# The non-equilibrium vertex correction in the single-site CPA

Averaging a current over random site occupations means averaging a product of two Green functions. The product of the averages lacks a term, the vertex correction. This guide derives that term in the single-site coherent potential approximation (CPA), shows that it conserves current, and evaluates it for one random site in a perfect chain. Stop at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

**Device.** Electrons without mutual interaction occupy orthonormal site orbitals $|i\rangle$. With $P_i=|i\rangle\langle i|$, the Hamiltonian is

$$H=H_0+\sum_i\varepsilon_iP_i ,$$

where $i$ runs over the random sites. Each $\varepsilon_i$ is independently $\varepsilon_A$ with probability $x$ or $\varepsilon_B$ with probability $1-x$, where $0<x<1$ and $\delta=\varepsilon_A-\varepsilon_B\neq0$. Angle brackets $\langle\cdots\rangle$ denote the average over occupations.

**Leads.** The leads and their couplings are not random. Lead $\alpha$ has retarded self-energy $\Sigma_\alpha^r$, broadening $\Gamma_\alpha=i(\Sigma_\alpha^r-\Sigma_\alpha^a)$ and occupation $f_\alpha$ at energy $E$, with

$$\Sigma_\alpha^<=if_\alpha\Gamma_\alpha,\qquad \Sigma_\alpha^>=-i(1-f_\alpha)\Gamma_\alpha .$$

Symbols without a lead index are sums over leads: $\Sigma^<=\sum_\alpha\Sigma_\alpha^<$, $\Gamma=\sum_\alpha\Gamma_\alpha$.

**Steady state.** There is no bound state at the energy $E$ considered, so that for each occupation of the sites

$$G^{\lessgtr}=G^r\Sigma^{\lessgtr}G^a,\qquad G^a=(G^r)^\dagger .$$

**Effective medium.** The CPA replaces $\varepsilon_i$ by a complex energy $s_i(E)$, the local element of $\Sigma_{\rm CPA}$:

$$\bar G^r=\Big[E-H_0-\Sigma^r-\sum_is_iP_i\Big]^{-1},\qquad g_i=\bar G^r_{ii}.$$

With $v_i=\varepsilon_i-s_i$, the scattering amplitude of one site in this medium is

$$t_i=\frac{v_i}{1-v_ig_i},$$

and $s_i$ is fixed by $\langle t_i\rangle=0$. We take a solution with ${\rm Im}\,g_i<0$, and assume that the leads reach each random site: $[\bar G^r\Gamma\bar G^a]_{ii}>0$.

## 2. Scattering from many sites, sorted by the last site

The inverses of $G^r$ and $\bar G^r$ differ by $V=\sum_iv_iP_i$, so $G^r=\bar G^r+\bar G^rVG^r$. Equivalently,

$$G^r=\bar G^r+\bar G^rT\bar G^r,\qquad T=V+V\bar G^rT .$$

Write $T=\sum_iQ_i$ with $Q_i=v_iP_i(1+\bar G^rT)$. This $Q_i$ collects the processes whose leftmost scattering is at site $i$. Separate $Q_i$ itself from the sum in $T$. Because $Q_i=P_iQ_i$, we have $P_i\bar G^rQ_i=g_iQ_i$, hence

$$(1-v_ig_i)Q_i=v_iP_i\Big(1+\bar G^r\sum_{j\ne i}Q_j\Big).$$

Division gives

$$Q_i=t_iP_iF_i,\qquad F_i=1+\bar G^r\sum_{j\neq i}Q_j. \tag{1}$$

No approximation has entered (1). The single-site approximation consists of two closure premises:

- **C1.** $t_i$ is averaged independently of $F_i$, in $\langle Q_i\rangle$ and in $\langle Q_iKQ_i^\dagger\rangle$ for a non-random matrix $K$.
- **C2.** $\langle Q_iKQ_j^\dagger\rangle=0$ for $i\neq j$.

From C1, $\langle Q_i\rangle=\langle t_i\rangle P_i\langle F_i\rangle=0$. Therefore $\langle T\rangle=0$ and $\langle G^r\rangle=\bar G^r$.

> **Predict.** The average of $T$ vanishes. Does the average of $T$ times $T^\dagger$ vanish too?

## 3. The vertex

Insert $G^r=\bar G^r+\bar G^rT\bar G^r$ and its adjoint into $G^<=G^r\Sigma^<G^a$. The two terms linear in $T$ or $T^\dagger$ average to zero. The quadratic term stays:

$$\langle G^<\rangle=\bar G^r(\Sigma^<+\Lambda^<)\bar G^a,\qquad
\Lambda^<=\langle TKT^\dagger\rangle,\quad K=\bar G^r\Sigma^<\bar G^a. \tag{2}$$

By C2, only equal sites contribute to $\langle TKT^\dagger\rangle=\sum_{ij}\langle Q_iKQ_j^\dagger\rangle$. Each such term has $P_i$ on both sides, so $\Lambda^<=\sum_i\Lambda_i^<P_i$ is local. By C1,

$$\Lambda_i^<=\langle|t_i|^2\rangle\,\langle F_iKF_i^\dagger\rangle_{ii}.$$

Now expand $F_i$. Its linear terms vanish because $\langle Q_j\rangle=0$, and C2 removes the unequal pairs:

$$\langle F_iKF_i^\dagger\rangle=K+\bar G^r\sum_{j\neq i}\Lambda_j^<P_j\,\bar G^a .$$

> **Predict.** The sum leaves out site $i$. How can the right-hand side be expressed through the full $\langle G^<\rangle_{ii}$?

Add and subtract the missing term. From (2), the sum including $j=i$ gives $\langle G^<\rangle_{ii}$, and the missing term is $|g_i|^2\Lambda_i^<$. Thus

$$\Lambda_i^<=\langle|t_i|^2\rangle\left(\langle G^<\rangle_{ii}-|g_i|^2\Lambda_i^<\right).$$

Collecting $\Lambda_i^<$ yields the central result:

$$\boxed{\;\Lambda_i^<=w_i\langle G^<\rangle_{ii},\qquad
w_i=\frac{\langle|t_i|^2\rangle}{1+\langle|t_i|^2\rangle|g_i|^2}\;} \tag{3}$$

The denominator prevents two successive scatterings at the same site from being counted twice, since $t_i$ already contains them all. Equations (2) and (3) together are linear equations for the $\Lambda_i^<$, because $\langle G^<\rangle_{ii}$ contains them.

The same steps with $\Sigma^>$ give $\Lambda_i^>=w_i\langle G^>\rangle_{ii}$, with the same $w_i$.

## 4. The Ward identity

The medium removes electrons from coherent propagation at the rate set by

$$\eta_i=-2\,{\rm Im}\,s_i .$$

> **Predict.** If all leads have the same occupation $f$, what must $\Lambda_i^<$ be, by analogy with $\Sigma_\alpha^<=if\Gamma_\alpha$?

The analogy suggests $\Lambda_i^<=if\eta_i$. To prove it, start from the definition of $t_i$ in the form $t_i=v_i(1+g_it_i)$. Multiply by $(1+g_it_i)^*$:

$$t_i+g_i^*|t_i|^2=v_i|1+g_it_i|^2 .$$

Take imaginary parts, with ${\rm Im}\,v_i=-{\rm Im}\,s_i$ because $\varepsilon_i$ is real:

$${\rm Im}\,t_i-|t_i|^2\,{\rm Im}\,g_i=-{\rm Im}\,s_i\left(1+2{\rm Re}(g_it_i)+|g_i|^2|t_i|^2\right).$$

Average. The terms linear in $t_i$ vanish, leaving

$$\langle|t_i|^2\rangle\,{\rm Im}\,g_i={\rm Im}\,s_i\left(1+|g_i|^2\langle|t_i|^2\rangle\right).$$

With the spectral function $A=i(\bar G^r-\bar G^a)$, whose local element is $A_{ii}=-2\,{\rm Im}\,g_i$, this reads

$$\boxed{\;\eta_i=w_iA_{ii}\;} \tag{4}$$

Here $w_i>0$: $\langle|t_i|^2\rangle=0$ would require $v_i=0$ for both species, contrary to $\delta\neq0$. With $A_{ii}>0$, it follows that $\eta_i>0$.

Next, subtract the inverses of $\bar G^r$ and $\bar G^a$. With $\eta=\sum_i\eta_iP_i$ and $\Gamma_{\rm tot}=\Gamma+\eta$,

$$A=\bar G^r\Gamma_{\rm tot}\bar G^a=\bar G^a\Gamma_{\rm tot}\bar G^r. \tag{5}$$

Both orders are valid because the difference of two inverses can be multiplied by either Green function from the left and the other from the right.

Insert the trial solution $\Lambda^<=if\eta$ into (2). By (5), $\langle G^<\rangle=ifA$, and (3) then demands $if\eta_i=w_i\,ifA_{ii}$, which is (4). The trial solution therefore satisfies the vertex equations.

**It is the unique solution.** The difference $u_i$ of two solutions obeys $u_i=\sum_jB_{ij}u_j$ with $B_{ij}=w_i|\bar G^r_{ij}|^2\ge0$. Equations (4) and (5) give

$$\eta_i=w_i[\bar G^r\Gamma\bar G^a]_{ii}+\sum_jB_{ij}\eta_j>\sum_jB_{ij}\eta_j .$$

Let $q$ be the largest value of $|u_i|/\eta_i$, reached at $i=k$. If $q>0$, then $|u_k|\le q\sum_jB_{kj}\eta_j<q\eta_k=|u_k|$, a contradiction. So $q=0$ and the solutions coincide.

**Out of equilibrium.** The difference $\Lambda^>-\Lambda^<$ solves the same linear equations with source $\Sigma^>-\Sigma^<=-i\Gamma$, whatever the $f_\alpha$. This is the equilibrium problem with $f$ replaced by $-1$, so

$$\Lambda^>-\Lambda^<=-i\eta,\qquad \langle G^>\rangle-\langle G^<\rangle=-iA. \tag{6}$$

## 5. Current conservation

The particle current per spin from lead $\alpha$ into the device is $h^{-1}\int i_\alpha(E)\,dE$, with the averaged spectral current

$$i_\alpha={\rm Tr}\left[\Sigma_\alpha^<\langle G^>\rangle-\Sigma_\alpha^>\langle G^<\rangle\right].$$

> **Predict.** Treat $\Lambda$ as one more reservoir. What net current must it supply if the lead currents are to add to zero?

Let $S^{\lessgtr}=\Sigma^{\lessgtr}+\Lambda^{\lessgtr}$, so that $\langle G^<\rangle=\bar G^rS^<\bar G^a$ and, by (6), $S^>-S^<=-i\Gamma_{\rm tot}$. The total current from leads and vertex is

$$\begin{aligned}
{\rm Tr}[S^<\langle G^>\rangle-S^>\langle G^<\rangle]
&={\rm Tr}[S^<(\langle G^>\rangle-\langle G^<\rangle)]-{\rm Tr}[(S^>-S^<)\langle G^<\rangle]\\
&=-i\,{\rm Tr}[S^<A]+i\,{\rm Tr}[\Gamma_{\rm tot}\bar G^rS^<\bar G^a]\\
&=-i\,{\rm Tr}\left[S^<\left(A-\bar G^a\Gamma_{\rm tot}\bar G^r\right)\right]=0 .
\end{aligned}$$

The third line uses the cyclic property of the trace, and the zero follows from (5). The lead currents therefore add to minus the vertex current:

$$\sum_\alpha i_\alpha=-\sum_i\left(\Lambda_i^<\langle G^>\rangle_{ii}-\Lambda_i^>\langle G^<\rangle_{ii}\right).$$

By (3) and its counterpart for $\Lambda_i^>$, each bracket equals $w_i(\langle G^<\rangle_{ii}\langle G^>\rangle_{ii}-\langle G^>\rangle_{ii}\langle G^<\rangle_{ii})=0$. Hence

$$\sum_\alpha i_\alpha(E)=0 .$$

The vertex supplies zero net current at each random site and at each energy. It returns the electrons that $\eta_i$ removes from coherent propagation.

## 6. Weak scattering

Let $\delta\to0$ at fixed mean $\bar\varepsilon=x\varepsilon_A+(1-x)\varepsilon_B$, on the solution with $s_i\to\bar\varepsilon$ and bounded $g_i$.

> **Predict.** To lowest order, which statistical property of $\varepsilon_i$ should replace $w_i$?

Since $t_i=v_i+v_i^2g_i/(1-v_ig_i)$, the condition $\langle t_i\rangle=0$ gives

$$s_i-\bar\varepsilon=\left\langle\frac{v_i^2g_i}{1-v_ig_i}\right\rangle=O(\delta^2).$$

So $t_i=\varepsilon_i-\bar\varepsilon+O(\delta^2)$. The deviations from the mean are $(1-x)\delta$ for A and $-x\delta$ for B. Therefore

$$\langle|t_i|^2\rangle=x(1-x)^2\delta^2+(1-x)x^2\delta^2+O(\delta^3)=x(1-x)\delta^2+O(\delta^3).$$

The denominator in (3) is $1+O(\delta^2)$, and the vertex becomes

$$\Lambda_i^<=\left[x(1-x)\delta^2+O(\delta^3)\right]\langle G^<\rangle_{ii}.$$

The answer is the variance of the site energy.

## 7. One random site in a perfect chain

Take a one-band model of a semiconductor wire: a chain with nearest-neighbour hopping $-J$, $J>0$, and site energy zero except at site 0, which is A or B. The half-chains on either side are the leads, and site 0 is the device.

**Why the formula is exact here.** With one random site, the sum over $j\ne i$ in (1) is empty. Then $F_0=1$ and $T=t_0P_0$, so C1 and C2 hold identically. Equations (2) and (3) give the true averages over the two configurations.

**Leads.** Removing the first site of a half-chain leaves the same half-chain. Its end-site Green function thus obeys $g_s=1/(E-J^2g_s)$, and $\Sigma_\alpha^r=J^2g_s$ obeys $(\Sigma_\alpha^r)^2-E\Sigma_\alpha^r+J^2=0$. For $|E|<2J$ the retarded root, with negative imaginary part, is

$$\Sigma_L^r=\Sigma_R^r=\frac{E-i\gamma}{2},\qquad \gamma=\sqrt{4J^2-E^2},\qquad \Gamma_L=\Gamma_R=\gamma .$$

For species $X$ at site 0, the energy $E$ cancels:

$$G_X^r=\frac{1}{E-\varepsilon_X-(E-i\gamma)}=\frac1{i\gamma-\varepsilon_X}.$$

**Medium.** Because $G_X^r=g+g^2t_X$, the condition $\langle t\rangle=0$ means $g=\langle G_X^r\rangle$. Define $c=x\varepsilon_B+(1-x)\varepsilon_A$, with the weights exchanged relative to $\bar\varepsilon$. A common denominator gives

$$g=\frac{i\gamma-c}{(i\gamma-\varepsilon_A)(i\gamma-\varepsilon_B)} .$$

From $g=1/(i\gamma-s)$ we get $s=i\gamma-1/g=(i\gamma\bar\varepsilon-\varepsilon_A\varepsilon_B)/(i\gamma-c)$, where $\varepsilon_A+\varepsilon_B-c=\bar\varepsilon$ was used. Since $\bar\varepsilon c-\varepsilon_A\varepsilon_B=x(1-x)\delta^2$,

$$s=\bar\varepsilon+\frac{x(1-x)\delta^2}{i\gamma-c},\qquad
\eta=\frac{2x(1-x)\delta^2\gamma}{\gamma^2+c^2}.$$

**Scattering strength.** From $t_X=(G_X^r-g)/g^2$ and the variance of a two-valued quantity, $\langle|t|^2\rangle=x(1-x)|G_A^r-G_B^r|^2/|g|^4$. The difference is $G_A^r-G_B^r=\delta/[(i\gamma-\varepsilon_A)(i\gamma-\varepsilon_B)]$, so

$$\langle|t|^2\rangle=x(1-x)\delta^2\,\frac{(\gamma^2+\varepsilon_A^2)(\gamma^2+\varepsilon_B^2)}{(\gamma^2+c^2)^2}.$$

> **Predict.** The two leads couple equally. With occupations $f_L$ and $f_R$, which occupation does the vertex carry?

Here $\langle G^<\rangle_{00}=i\gamma(f_L+f_R)\langle|G_X^r|^2\rangle$. Also $A_{00}=2\gamma\langle|G_X^r|^2\rangle$, because $-2\,{\rm Im}\,G_X^r=2\gamma|G_X^r|^2$ for each species. Equations (3) and (4) then give

$$\Lambda^<=i\eta\,\frac{f_L+f_R}{2}.$$

The vertex carries the mean occupation of the leads.

**Transmission.** Insert the lead self-energies into $i_L$ and use (6):

$$i_L=\gamma\left[f_LA_{00}+i\langle G^<\rangle_{00}\right]=(f_L-f_R)\,\mathcal T,\qquad \mathcal T=\gamma^2\langle|G_X^r|^2\rangle .$$

For $f_L=1$ and $f_R=0$, equation (2) gives $-i\langle G^<\rangle_{00}=|g|^2(\gamma+\eta/2)$. The current leaving into the right lead is $\gamma$ times this, so

$$\mathcal T=\underbrace{\gamma^2|g|^2}_{\mathcal T_{\rm coh}}+\underbrace{\tfrac12\gamma\eta|g|^2}_{\mathcal T_{\rm vc}} .$$

Without the vertex, $-i\langle G^<\rangle_{00}$ would be $\gamma|g|^2$, while (5) still gives $A_{00}=(2\gamma+\eta)|g|^2$. The left lead would then supply $\gamma(\gamma+\eta)|g|^2=\mathcal T_{\rm coh}+2\mathcal T_{\rm vc}$, and the right lead would receive $\mathcal T_{\rm coh}$. The missing current is $2\mathcal T_{\rm vc}$. The vertex returns half of it to each lead.

## 8. Numerical illustration

Assume the model parameters $J$ = 1 eV, $\varepsilon_A$ = 2 eV and $\varepsilon_B$ = −1 eV. Let $x$ = 0.3, $E$ = 0.5 eV, $f_L=1$ and $f_R=0$.

> **Predict.** Average the transmissions of the two configurations directly. Which entry of the second table must this average match?

| Quantity | Value |
|---|---|
| $\gamma$ | 1.94 eV |
| ${\rm Re}\,s$ | −0.519 eV |
| ${\rm Im}\,s$ | −0.738 eV |
| $\langle\lvert t\rvert^2\rangle$ | 2.83 eV² |
| $w$ | 2.05 eV² |
| weak-scattering value $x(1-x)\delta^2$ | 1.89 eV² |
| $-i\Lambda^<$ | 0.738 eV |

The spectral currents follow from these values:

| Spectral current | Without vertex | With vertex |
|---|---|---|
| supplied by left lead | 0.8903 | 0.6978 |
| received by right lead | 0.5053 | 0.6978 |
| missing | 0.3851 | 0 |

For the direct average, each configuration transmits $\mathcal T_X=\gamma^2/(\gamma^2+\varepsilon_X^2)$. This gives $\mathcal T_A$ = 0.4839 and $\mathcal T_B$ = 0.7895, hence $x\mathcal T_A+(1-x)\mathcal T_B$ = 0.6978. It equals the transmission with the vertex, which is the coherent part 0.5053 plus the vertex part 0.1925.

The split $\mathcal T=\mathcal T_{\rm coh}+\mathcal T_{\rm vc}$ is plotted against $x$ at fixed $E$ = 0.5 eV, $J$ = 1 eV, $\varepsilon_A$ = 2 eV and $\varepsilon_B$ = −1 eV. The total is a straight line between the transmissions of the two pure cases, as the direct average requires, while the coherent part alone sags below it. The vertex part fills the gap: it vanishes at both ends, where site 0 is no longer random, and is largest at $x=1/2$.

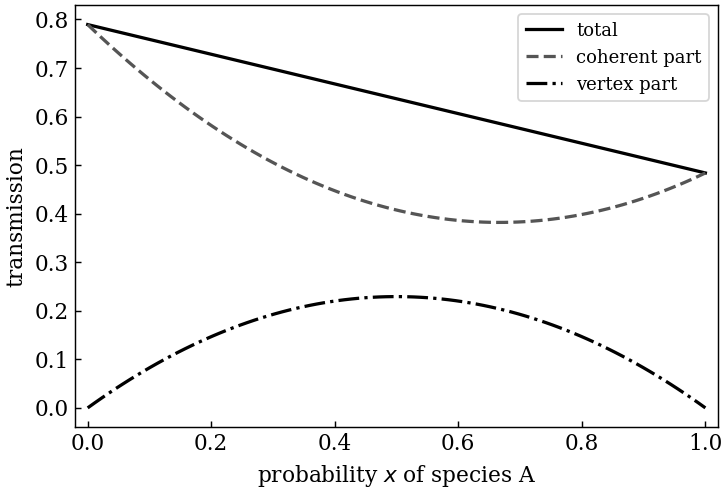

